\section*{Conventions}

A metal $\mathrm{M}$ of valence $z$ forms the oxide $\mathrm{MO}_{z/2}$ and the fluoride $\mathrm{MF}_z$. The masses per metal atom are $M_\mathrm{ox}$ for the oxide and $M_\mathrm{F}$ for the fluoride. Multiplying both by Avogadro's constant gives the molar masses per mole of metal and leaves their ratio unchanged. The atomic masses of oxygen and fluorine are $m_\mathrm{O}$ and $m_\mathrm{F}$.

One etch cycle consists of a fluorination step and a removal step. The film is planar and covers the active area of a quartz crystal microbalance. All masses are per unit of this area. The mass gain $G$ in fluorination and the mass loss $L$ in removal are both counted as positive. The net loss per cycle is $D=L-G$. Gaseous products leave the surface, and no reactant stays adsorbed at the end of a step.

\section*{Problem 1: Mass balance of one cycle (5 marks)}

In one cycle, $N$ metal atoms per unit area are converted completely from oxide to fluoride by HF. The removal step then takes away all of this fluoride and no oxide. Find $G$, $L$ and $D$, and show that fluorination increases the mass.

\subsection*{Solution}

The balanced fluorination reaction is
\begin{equation}
\mathrm{MO}_{z/2}+z\,\mathrm{HF}\rightarrow \mathrm{MF}_z+\frac{z}{2}\,\mathrm{H_2O}.
\end{equation}
The water leaves as vapour. Each metal atom therefore loses $z/2$ oxygen atoms and gains $z$ fluorine atoms:
\begin{equation}
M_\mathrm{F}-M_\mathrm{ox}=z\,m_\mathrm{F}-\frac{z}{2}\,m_\mathrm{O}
=\frac{z}{2}\left(2m_\mathrm{F}-m_\mathrm{O}\right).
\label{eq:dm}
\end{equation}
With $m_\mathrm{F}=$ 18.998 amu and $m_\mathrm{O}=$ 15.999 amu the bracket is 21.997 amu. It is positive, so the film becomes heavier.

The $N$ converted atoms give the gain, and the same $N$ atoms leave with their fluorine in the removal step:
\begin{equation}
G=N\left(M_\mathrm{F}-M_\mathrm{ox}\right),\qquad L=N M_\mathrm{F}.
\label{eq:GL}
\end{equation}
The difference is
\begin{equation}
D=L-G=N M_\mathrm{ox}.
\label{eq:D}
\end{equation}
The fluorine cancels, because it is added in the first step and removed in the second. The net loss is the mass of the oxide that was consumed.

\section*{Problem 2: The mass-gain ratio (5 marks)}

(a) Find the ratio $R=G/L$ under the premises of Problem 1.

(b) The number of converted atoms now varies from cycle to cycle and equals $N_k$ in cycle $k$. Find the ratio of the summed gains to the summed losses over $K$ cycles.

\subsection*{Solution}

(a) Division of the two expressions in \eqref{eq:GL} cancels $N$:
\begin{equation}
R_0=\frac{G}{L}=\frac{M_\mathrm{F}-M_\mathrm{ox}}{M_\mathrm{F}}
=1-\frac{M_\mathrm{ox}}{M_\mathrm{F}}.
\label{eq:R0}
\end{equation}
The index 0 marks full conversion. Since $0<M_\mathrm{ox}<M_\mathrm{F}$, the ratio lies between 0 and 1. The depth of the etch enters through $N$ alone, so the ratio does not depend on it.

(b) The two masses per metal atom are common factors of the sums:
\begin{equation}
\frac{\sum_{k=1}^{K}G_k}{\sum_{k=1}^{K}L_k}
=\frac{(M_\mathrm{F}-M_\mathrm{ox})\sum_{k=1}^{K} N_k}{M_\mathrm{F}\sum_{k=1}^{K} N_k}=R_0 .
\end{equation}
Averaging the gains and losses over unequal cycles leaves the ratio at $R_0$.

\section*{Problem 3: Etch per cycle (5 marks)}

The oxide has the uniform mass density $\rho$. Express the oxide thickness $h$ consumed per cycle through (a) the net loss, (b) the loss $L$ and $R_0$, and (c) the gain $G$ and $R_0$. Find the factor by which $L/\rho$ differs from $h$.

\subsection*{Solution}

(a) A slab of thickness $h$ has the mass $\rho h$ per unit area. By \eqref{eq:D} this mass is the net loss, so
\begin{equation}
h=\frac{N M_\mathrm{ox}}{\rho}=\frac{L-G}{\rho}.
\label{eq:h}
\end{equation}

(b) Inserting $G=R_0L$ gives
\begin{equation}
h=\frac{(1-R_0)L}{\rho}.
\label{eq:hL}
\end{equation}

(c) Inserting $L=G/R_0$ gives
\begin{equation}
h=\frac{1-R_0}{R_0}\,\frac{G}{\rho}.
\end{equation}

From \eqref{eq:hL} and \eqref{eq:R0},
\begin{equation}
\frac{L/\rho}{h}=\frac{1}{1-R_0}=\frac{M_\mathrm{F}}{M_\mathrm{ox}}>1.
\end{equation}
Dividing the removal loss by the oxide density thus overstates the etch per cycle, because it counts the fluorine as oxide.

\section*{Problem 4: Partial fluorination (7 marks)}

The fluorination now stops at the composition $\mathrm{MO}_{z/2-y}\mathrm{F}_{2y}$ with $0<y\le z/2$. The removal step takes away all of this modified layer and no unmodified oxide. Find the ratio $R(y)$, show that it increases with $y$, and solve it for $y$. Decide whether \eqref{eq:h} in the form $h=(L-G)/\rho$ still holds.

\subsection*{Solution}

Each replaced oxygen atom makes room for two fluorine atoms. The mass change per replacement is
\begin{equation}
\Delta=2m_\mathrm{F}-m_\mathrm{O}.
\end{equation}
The modified layer has the mass $M_\mathrm{ox}+y\Delta$ per metal atom, hence
\begin{equation}
G=N y\Delta,\qquad L=N\left(M_\mathrm{ox}+y\Delta\right),\qquad
R(y)=\frac{y\Delta}{M_\mathrm{ox}+y\Delta}.
\label{eq:Ry}
\end{equation}
At $y=z/2$, equation \eqref{eq:dm} turns the denominator into $M_\mathrm{F}$, and $R(z/2)=R_0$.

The derivative is
\begin{equation}
\frac{\mathrm{d}R}{\mathrm{d}y}=\frac{M_\mathrm{ox}\Delta}{\left(M_\mathrm{ox}+y\Delta\right)^2}>0 .
\end{equation}
Partial fluorination therefore gives a ratio below $R_0$. Multiplying \eqref{eq:Ry} by its denominator and collecting the terms in $y$ gives
\begin{equation}
y=\frac{M_\mathrm{ox}}{\Delta}\,\frac{R}{1-R}.
\label{eq:y}
\end{equation}

The net loss is $L-G=N M_\mathrm{ox}$ for every $y$ in the stated interval. The form $h=(L-G)/\rho$ still holds. The forms that contain $R_0$ require full conversion.

\section*{Problem 5: Incomplete removal (9 marks)}

Each fluorination again converts $N$ metal atoms per unit area completely, whatever fluoride is already present. Each removal step takes away the fraction $r$ of the fluoride present, with $0<r\le1$. The first cycle starts on oxide without fluoride. Find the residual fluoride $s_k$ after cycle $k$, in metal atoms per unit area, and the ratio $R_k$ in that cycle. Find the limits of $R_k$ and of the net loss for large $k$.

\subsection*{Solution}

Before the removal step of cycle $k$ the surface holds $s_{k-1}+N$ metal atoms as fluoride. With $q=1-r$,
\begin{equation}
s_k=q\left(s_{k-1}+N\right),\qquad s_0=0.
\end{equation}
Repeated insertion gives a geometric sum:
\begin{equation}
s_k=N\sum_{j=1}^{k}q^j=N\,\frac{q\left(1-q^k\right)}{1-q}.
\end{equation}
The number of metal atoms removed in cycle $k$ follows from conservation:
\begin{equation}
s_{k-1}+N-s_k=N\left(1-q^k\right),
\end{equation}
because $s_k-s_{k-1}=Nq^k$. The gain is $N(M_\mathrm{F}-M_\mathrm{ox})$ in each cycle, so
\begin{equation}
R_k=\frac{R_0}{1-q^k},\qquad D_k=N\left(M_\mathrm{ox}-q^k M_\mathrm{F}\right).
\label{eq:Rk}
\end{equation}
Since $0\le q<1$, $q^k$ tends to zero and
\begin{equation}
\lim_{k\to\infty}R_k=R_0,\qquad \lim_{k\to\infty}D_k=N M_\mathrm{ox}.
\end{equation}
For an assumed removal fraction $r=$ 0.8, the ratio $R_k/R_0$ is 1.250 in the first cycle and 1.008 in the third.

In the steady state each cycle removes as many metal atoms as it converts. The steady ratio therefore equals $R_0$ for every $r$ in the stated interval and carries no information on $r$. The first cycle does carry it, since $R_1=R_0/r$.

The ratio depends much more strongly on the removal fraction in the first cycle than in the eighth, as the figure shows by plotting $R_k/R_0$ from \eqref{eq:Rk} against $r$ for four cycle numbers $k$. With increasing $k$ the curves flatten towards the steady value 1, and the approach is slowest at small $r$. At $r=1$ all cycles have the ratio $R_0$.

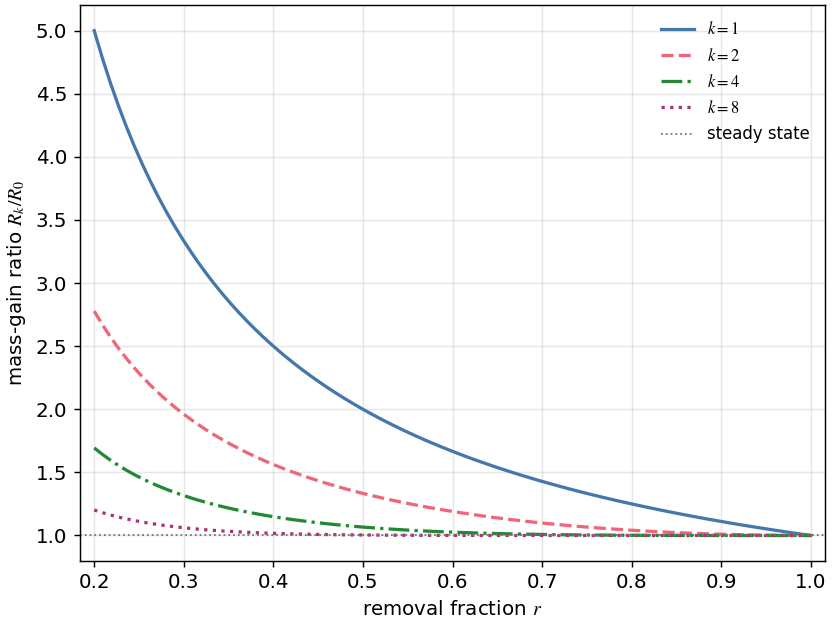

The summed net loss provides a check:
\begin{equation}
\sum_{k=1}^{K}D_k=K N M_\mathrm{ox}-s_K M_\mathrm{F}.
\end{equation}
The right-hand side is the mass of all consumed oxide minus the mass of the fluoride left on the surface, as mass conservation requires.

\section*{Problem 6: From frequency to mass (8 marks)}

The film is thin, rigid and uniform, and its mass is small compared with that of the crystal. Sauerbrey's law then gives a frequency change $-\Delta m/C$ for a mass change $\Delta m$ per unit area, with a positive constant $C$. In addition, the frequency drifts at the constant rate $\beta$. The recorded frequency changes are $a$ over the fluorination step of duration $t_1$ and $b$ over the removal step of duration $t_2$.

(a) Find $G$, $L$, $R$ and $D$.

(b) The drift-corrected changes $g=G/C$ and $l=L/C$ have independent errors with the same standard uncertainty $u$. Find the standard uncertainties of $R$ and $D$ to first order in $u$, with $C$ taken as known.

\subsection*{Solution}

(a) The recorded changes are sums of a mass term and a drift term:
\begin{equation}
a=-\frac{G}{C}+\beta t_1,\qquad b=\frac{L}{C}+\beta t_2 .
\label{eq:ab}
\end{equation}
Solving for the masses gives
\begin{equation}
G=C\left(\beta t_1-a\right),\qquad L=C\left(b-\beta t_2\right),
\label{eq:GLf}
\end{equation}
\begin{equation}
R=\frac{\beta t_1-a}{b-\beta t_2},\qquad
D=C\left[a+b-\beta\left(t_1+t_2\right)\right].
\end{equation}
The constant $C$ cancels in $R$ but remains in $D$. The ratio thus needs no mass calibration, whereas the etch per cycle does.

(b) For $R=g/l$ the partial derivatives are $1/l$ and $-g/l^2$. Independent errors add in quadrature:
\begin{equation}
u_R=u\sqrt{\frac{1}{l^2}+\frac{g^2}{l^4}}=\frac{u}{l}\sqrt{1+R^2}.
\label{eq:uR}
\end{equation}
For $D=C(l-g)$ both derivatives have the magnitude $C$, so $u_D=\sqrt2\,C u$.

\section*{Problem 7: Hafnium dioxide, HF and dimethylaluminium chloride (11 marks)}

A planar $\mathrm{HfO_2}$ film is fluorinated by HF and etched with dimethylaluminium chloride, $\mathrm{AlCl(CH_3)_2}$. The model assumes the removal reaction
\begin{equation}
\mathrm{HfF_4}+4\,\mathrm{AlCl(CH_3)_2}\rightarrow
\mathrm{HfCl_4}+4\,\mathrm{AlF(CH_3)_2}
\end{equation}
with products that all leave as vapour. The premises of Problem 6 hold, and the following readings repeat from cycle to cycle.

\begin{center}
\begin{tabular}{ll}
Frequency change in fluorination, $a$ & $-1.20$ Hz\\
Frequency change in removal, $b$ & 7.40 Hz\\
Drift rate, $\beta$ & 0.001 Hz/s\\
Step durations, $t_1$ and $t_2$ & 60 s and 60 s\\
Standard uncertainty, $u$ & 0.02 Hz
\end{tabular}
\end{center}

The assumed mass constant is $C=$ 12 ng/(cm$^2$ Hz), and the assumed oxide density is $\rho=$ 9.5 g/cm$^3$. The atomic mass of hafnium is 178.49 amu.

(a) Calculate $R_0$.

(b) Calculate the measured ratio and compare it with $R_0$.

(c) Calculate the etch per cycle.

(d) Calculate the fluorine content of the modified layer, taking its removal as complete in each cycle.

\subsection*{Solution}

(a) Here $z=4$. The masses per hafnium atom are
\begin{equation}
M_\mathrm{ox}=m_\mathrm{Hf}+2m_\mathrm{O},\qquad
M_\mathrm{F}=m_\mathrm{Hf}+4m_\mathrm{F},
\end{equation}
which are 210.49 amu and 254.48 amu. Equation \eqref{eq:R0} gives
\begin{equation}
R_0=1-\frac{M_\mathrm{ox}}{M_\mathrm{F}}=0.1729.
\end{equation}
The masses of the aluminium compounds do not enter, because these compounds arrive and leave as vapour within the removal step.

(b) The drift-corrected changes are $g=$ 1.26 Hz and $l=$ 7.34 Hz. By \eqref{eq:GLf} the gain is 15.1 ng/cm$^2$ and the loss is 88.1 ng/cm$^2$. Their ratio and its uncertainty from \eqref{eq:uR} are
\begin{equation}
R=0.1717,\qquad u_R=0.0028.
\end{equation}
The ratio differs from $R_0$ by less than $u_R$. The readings agree with full conversion to $\mathrm{HfF_4}$ within one standard uncertainty. Without the drift correction the ratio $-a/b$ would be 0.1622, which differs from $R_0$ by more than $3u_R$.

(c) The net loss is $D=$ 73.0 ng/cm$^2$. Since the readings repeat, $D$ is the mass of oxide consumed per cycle, and
\begin{equation}
h=\frac{D}{\rho}=0.0768\ \mathrm{nm}.
\end{equation}
The frequency errors contribute $u_h=\sqrt2\,Cu/\rho=$ 3.6 × 10⁻⁴ nm, with $C$ and $\rho$ taken as known. The number of hafnium atoms removed per cycle is $N=D/M_\mathrm{ox}=$ 2.09 nm$^{-2}$. These values belong to the model with its assumed $C$ and $\rho$.

(d) Equation \eqref{eq:y} gives $y=$ 1.98, or $2y=$ 3.97 fluorine atoms per hafnium atom. Differentiating \eqref{eq:y} gives
\begin{equation}
u_y=\frac{M_\mathrm{ox}}{\Delta\,(1-R)^2}\,u_R=0.039.
\end{equation}
The value $y=2$ of $\mathrm{HfF_4}$ lies within one standard uncertainty, in agreement with part (b).

As a check, $h$ and $y$ are inserted into the mass balance \eqref{eq:Ry} with $N=\rho h/M_\mathrm{ox}$, and the resulting masses into \eqref{eq:ab}. This returns $a=-1.20$ Hz and $b=7.40$ Hz, the readings in the table.